# Peak loss and background floor from random phases in an array

## Result

An array splits light equally over $N$ paths and recombines the fields coherently. Each path carries an independent Gaussian phase error with zero mean and variance $s^2$ (in rad²). Averaged over the errors, the power at output angle $\beta$, relative to the error-free peak power, is

$$
\langle R(\beta)\rangle = g(\beta)\left[e^{-s^2}F_N(\theta)+\frac{1-e^{-s^2}}{N}\right],\qquad
F_N(\theta)=\frac{\sin^2(N\theta/2)}{N^2\sin^2(\theta/2)} .
$$

Here $\theta(\beta)$ is the designed phase step between neighbouring paths at that angle, and $g(\beta)$ is the power envelope of a single path, with $g(0)=1$. At the design direction, $\beta=0$ and $\theta=0$, this becomes

$$
\langle R(0)\rangle = e^{-s^2}+\frac{1-e^{-s^2}}{N}.
$$

The first term is the attenuated coherent peak. The second is the background floor

$$
f=\frac{1-e^{-s^2}}{N}.
$$

The floor is the same at every output angle when expressed per unit envelope. In the output plane it is $g(\beta)f$, so it follows the envelope of one path.

Three further results are proved below:

- The mean fraction of power lost from the peak is $1-\langle R(0)\rangle=(N-1)f$.
- In each single device, the background per unit envelope, averaged over the $N-1$ nulls of the error-free pattern, is fixed by that device's peak power.
- At a single null, the standard deviation of the background between devices lies between $\sqrt{1-1/N}$ and 1 times its mean, except at the null $\theta=\pi$ of an even array.

## Premises and conventions

1. The paths are numbered $n=0,1,\dots,N-1$, with $N\ge 2$. The light is monochromatic and in one polarisation, and all path fields have the same amplitude.
2. At angle $\beta$ every path contributes the same power envelope $g(\beta)$, with $0\le g\le 1$ and $g(0)=1$.
3. Apart from a phase factor common to all paths, the phase of path $n$ at the output is $n\theta+\varphi_n$. The term $n\theta$ is the design value, and $\theta=0$ at $\beta=0$.
4. The errors $\varphi_n$ are independent and Gaussian, with $\langle\varphi_n\rangle=0$ and $\langle\varphi_n^2\rangle=s^2$. Angle brackets denote the average over the errors, that is, over an ensemble of nominally equal devices.

A nonzero mean shared by all errors would multiply the total field by one phase factor and leave every power unchanged. Setting the mean to zero therefore costs no generality with respect to a common offset.

"Peak power" means the power at $\beta=0$, the direction of the error-free maximum. With the field sum

$$
S(\theta)=\sum_{n=0}^{N-1}e^{i(n\theta+\varphi_n)},
$$

the error-free value at $\theta=0$ is $S=N$. The relative power is therefore

$$
R(\beta)=g(\beta)\,A(\theta),\qquad A(\theta)=\frac{|S(\theta)|^2}{N^2}.
$$

The abbreviation $q=e^{-s^2}$ is used throughout.

## Proof of the mean pattern

### Step 1: mean phase factor of one path

Let $p(\varphi)=e^{-\varphi^2/(2s^2)}/(s\sqrt{2\pi})$ be the probability density of one error, with $s>0$. Define

$$
C(t)=\langle\cos t\varphi\rangle=\int_{-\infty}^{\infty}p(\varphi)\cos(t\varphi)\,d\varphi .
$$

Differentiating with respect to $t$ and using $\varphi\,p=-s^2\,dp/d\varphi$ gives

$$
C'(t)=-\int\varphi\,p\,\sin(t\varphi)\,d\varphi
=s^2\int\frac{dp}{d\varphi}\sin(t\varphi)\,d\varphi
=-s^2t\,C(t).
$$

The last equality is an integration by parts, whose boundary terms vanish because $p\to0$ at both ends. Since $C(0)=1$, the solution is $C(t)=e^{-s^2t^2/2}$. The average of $\sin t\varphi$ is zero because $p$ is even. Hence

$$
\langle e^{it\varphi}\rangle=e^{-s^2t^2/2},\qquad
\langle e^{\pm i\varphi}\rangle=e^{-s^2/2}=\sqrt q .
$$

For $s=0$ both sides equal 1, so the formula holds there too.

### Step 2: average of the double sum

Writing the squared modulus as a double sum gives

$$
|S|^2=\sum_{n}\sum_{m}e^{i(n-m)\theta}\,e^{i(\varphi_n-\varphi_m)} .
$$

The $N$ terms with $n=m$ are each equal to 1, whatever the errors are. For $n\ne m$ the errors are independent, so the average factorises:

$$
\langle e^{i(\varphi_n-\varphi_m)}\rangle=\langle e^{i\varphi_n}\rangle\langle e^{-i\varphi_m}\rangle=q .
$$

Therefore

$$
\langle|S|^2\rangle=N+q\sum_{n\ne m}e^{i(n-m)\theta}.
$$

### Step 3: completing the sum

The sum over $n\neq m$ is the full double sum minus its $N$ diagonal terms:

$$
\sum_{n\ne m}e^{i(n-m)\theta}=\left|\sum_{n}e^{in\theta}\right|^2-N .
$$

The remaining sum is geometric. For $\theta$ not a multiple of $2\pi$,

$$
\left|\sum_{n=0}^{N-1}e^{in\theta}\right|^2=\left|\frac{e^{iN\theta}-1}{e^{i\theta}-1}\right|^2=\frac{\sin^2(N\theta/2)}{\sin^2(\theta/2)}=N^2F_N(\theta),
$$

because $|e^{ix}-1|^2=4\sin^2(x/2)$. At multiples of $2\pi$ every term is 1, the sum is $N$, and $F_N=1$ by continuity. Inserting this and dividing by $N^2$ yields

$$
\langle A(\theta)\rangle=\frac{N+q\,(N^2F_N-N)}{N^2}=q\,F_N(\theta)+\frac{1-q}{N}.
$$

Multiplication by $g(\beta)$ gives the stated pattern. Setting $\theta=0$ and $g=1$ gives the stated peak. ∎

### Step 4: why the second term is a floor

The mean of the field sum is $\langle S\rangle=\sqrt q\sum_n e^{in\theta}$, so $|\langle S\rangle|^2/N^2=qF_N$. The first term is thus the power of the mean field: the error-free pattern with its shape unchanged and its height multiplied by $q$. The second term is the difference

$$
\frac{\langle|S|^2\rangle-|\langle S\rangle|^2}{N^2}=\frac{1-q}{N}=f,
$$

which is the variance of the complex field. It contains no $\theta$. At the nulls of the error-free pattern,

$$
\theta_k=\frac{2\pi k}{N},\qquad k=1,\dots,N-1,
$$

$F_N=0$ and the mean power per unit envelope equals $f$.

## Where the lost peak power goes

From the peak formula,

$$
1-\langle A(0)\rangle=(1-q)\left(1-\frac1N\right)=(N-1)f .
$$

A stronger statement holds in each single device, before any averaging. Sum $A$ over the $N$ angles $\theta_k=2\pi k/N$ with $k=0,\dots,N-1$:

$$
\sum_{k=0}^{N-1}A(\theta_k)=\frac1{N^2}\sum_{n,m}e^{i(\varphi_n-\varphi_m)}\sum_{k=0}^{N-1}e^{2\pi i(n-m)k/N}.
$$

The inner sum is $N$ for $n=m$. For $n\neq m$ it is a geometric series over a full set of roots of unity and vanishes. There remain $N$ terms of size $N$, so the total is 1. Separating $k=0$ gives the background per unit envelope, averaged over the nulls:

$$
\frac1{N-1}\sum_{k=1}^{N-1}A(\theta_k)=\frac{1-A(0)}{N-1}.
$$

Power missing from the peak of a device therefore reappears at the nulls, once the envelope has been divided out. Averaging this relation over devices returns $f$ on both sides.

## Scatter of the background between devices

Let $s>0$ and take one null $\theta_k$. Put $u_n=e^{in\theta_k}$ and $z_n=e^{i\varphi_n}-\sqrt q$. Since $\sum_nu_n=0$, the constant $\sqrt q$ drops out, and $S=\sum_nu_nz_n$ with $\langle z_n\rangle=0$. Step 1 with $t=1$ and $t=2$ supplies the moments:

$$
\langle|z|^2\rangle=1-q,\qquad
\langle z^2\rangle=q^2-q=-q(1-q).
$$

For the fourth moment, $|z|^2=1+q-2\sqrt q\cos\varphi$. Squaring, and using $\langle\cos\varphi\rangle=\sqrt q$ and $\langle\cos^2\varphi\rangle=(1+q^2)/2$, gives

$$
\langle|z|^4\rangle=(1+q)^2-4q(1+q)+2q(1+q^2)=(1-q)^2(1+2q).
$$

Now expand

$$
\langle|S|^4\rangle=\sum_{a,b,c,d}u_au_bu_c^*u_d^*\,\langle z_az_bz_c^*z_d^*\rangle .
$$

Independence and $\langle z\rangle=0$ remove every term in which some index occurs once. Three groups survive:

- All four indices equal: $N(1-q)^2(1+2q)$.
- $a=c\neq b=d$, or $a=d\neq b=c$: together $2N(N-1)(1-q)^2$.
- $a=b\neq c=d$: $q^2(1-q)^2\left(\left|\sum_nu_n^2\right|^2-N\right)$.

The sum $\sum_nu_n^2=\sum_ne^{4\pi ikn/N}$ vanishes unless $2k$ is a multiple of $N$. For $1\le k\le N-1$ this exception is $2k=N$, that is, $\theta_k=\pi$. Away from it, the three groups add to

$$
\langle|S|^4\rangle=N(1-q)^2\left[2N-(1-q)^2\right].
$$

The squared mean is $\langle|S|^2\rangle^2=N^2(1-q)^2$. The relative variance of the background is therefore

$$
\frac{\langle A^2\rangle-\langle A\rangle^2}{\langle A\rangle^2}=1-\frac{(1-q)^2}{N}\qquad(2k\neq N).
$$

Because $0\le 1-q\le1$, this lies between $1-1/N$ and 1, which proves the stated range. At $2k=N$ the third group gains $N^2q^2(1-q)^2$, and the relative variance becomes $1+q^2-(1-q)^2/N$.

The value $f$ is thus a mean. The background at one chosen null of one device differs from it by an amount whose root mean square is comparable with $f$ itself.

## Design forms

**Bounds.** From $e^{-x}\ge1-x$ it follows that $1-q\le s^2$. Hence

$$
f\le\frac{s^2}{N},\qquad 1-\langle R(0)\rangle\le\left(1-\frac1N\right)s^2 .
$$

At fixed $s$, doubling $N$ halves the floor and leaves the coherent factor $q$ unchanged.

**Peak loss in decibels.** The loss of the mean peak power is

$$
L=-10\log_{10}\left[q+\frac{1-q}{N}\right]\ \text{dB}\ \le\ \frac{10}{\ln10}\,s^2\ \text{dB}.
$$

The bound follows because the bracket is at least $q$.

**Floor relative to the mean peak.** Let $\rho$ be the ratio of the two means, per unit envelope. Dividing numerator and denominator by $q$ gives

$$
\rho=\frac{f}{\langle R(0)\rangle}=\frac{e^{s^2}-1}{N+e^{s^2}-1}.
$$

Solving for $e^{s^2}-1=N\rho/(1-\rho)$ gives the phase error that produces a prescribed ratio $0\le\rho<1$:

$$
s_\rho=\sqrt{\ln\left(1+\frac{N\rho}{1-\rho}\right)} .
$$

Since $\rho$ grows with $s$, a floor at or below the prescribed ratio requires $s\le s_\rho$.

**Optical path error.** If $\ell_n$ is the error of the optical path length in arm $n$ (effective index times length, integrated along the arm), then $\varphi_n=2\pi\ell_n/\lambda$ with vacuum wavelength $\lambda$. The root-mean-square path error is therefore $\lambda s/(2\pi)$.

## Numerical illustration: a silicon nitride arrayed-waveguide grating

Consider a model silicon nitride arrayed-waveguide grating with 64 equally excited arms at a vacuum wavelength of 1550 nm. The assumed root-mean-square phase error per arm is $s=$ 0.3 rad. The assumed envelope at the outermost output channel is $g=$ 0.5. The errors enter as phases, so no refractive index is needed.

The coherent factor is $q=e^{-s^2}=$ 0.9139. The floor is $f=(1-q)/N=$ 0.00134. Their sum, the mean relative peak power, is 0.9153.

| Quantity | Value |
|---|---|
| Loss of the mean peak power, $L$ | 0.384 dB |
| Floor relative to the error-free peak, $g=1$ | −28.7 dB |
| Floor relative to the error-free peak, outermost channel | −31.7 dB |
| Floor relative to the mean peak, $\rho$, $g=1$ | −28.3 dB |
| Relative standard deviation at a null, $2k\ne N$ | 0.999942 |
| Root-mean-square optical path error | 74.0 nm |

Between the nulls the attenuated sidelobes of the error-free pattern add to the floor. Midway between the first two nulls, at $\theta=3\pi/N$, the coherent term $qF_N$ is 0.0412, which exceeds the floor.

Suppose the specification asks for a mean floor of −30 dB relative to the mean peak at $g=1$. The model device misses it, since its floor lies higher. The formula for $s_\rho$ gives a permitted phase error of 0.249 rad, which corresponds to a root-mean-square optical path error of 61.5 nm per arm.

The floor relative to the mean peak rises with the phase error, and an array with more arms meets the same specification at a larger $s$. The curves show $\rho$ in decibels against $s$ at $g=1$ for $N=$ 16, 64 and 256. The curve for the model grating, $N=$ 64, crosses the specified −30 dB at the permitted phase error of 0.249 rad.

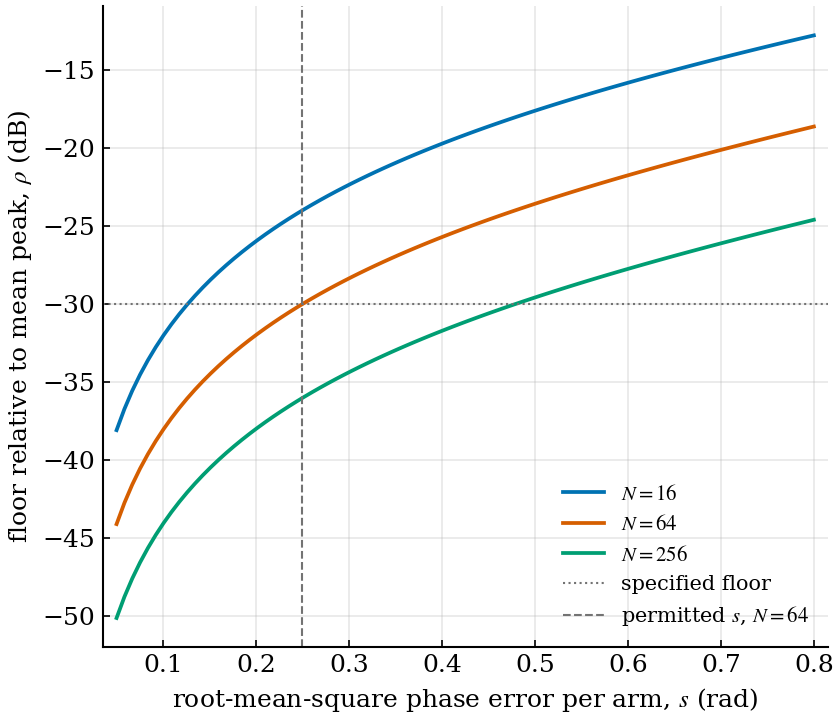

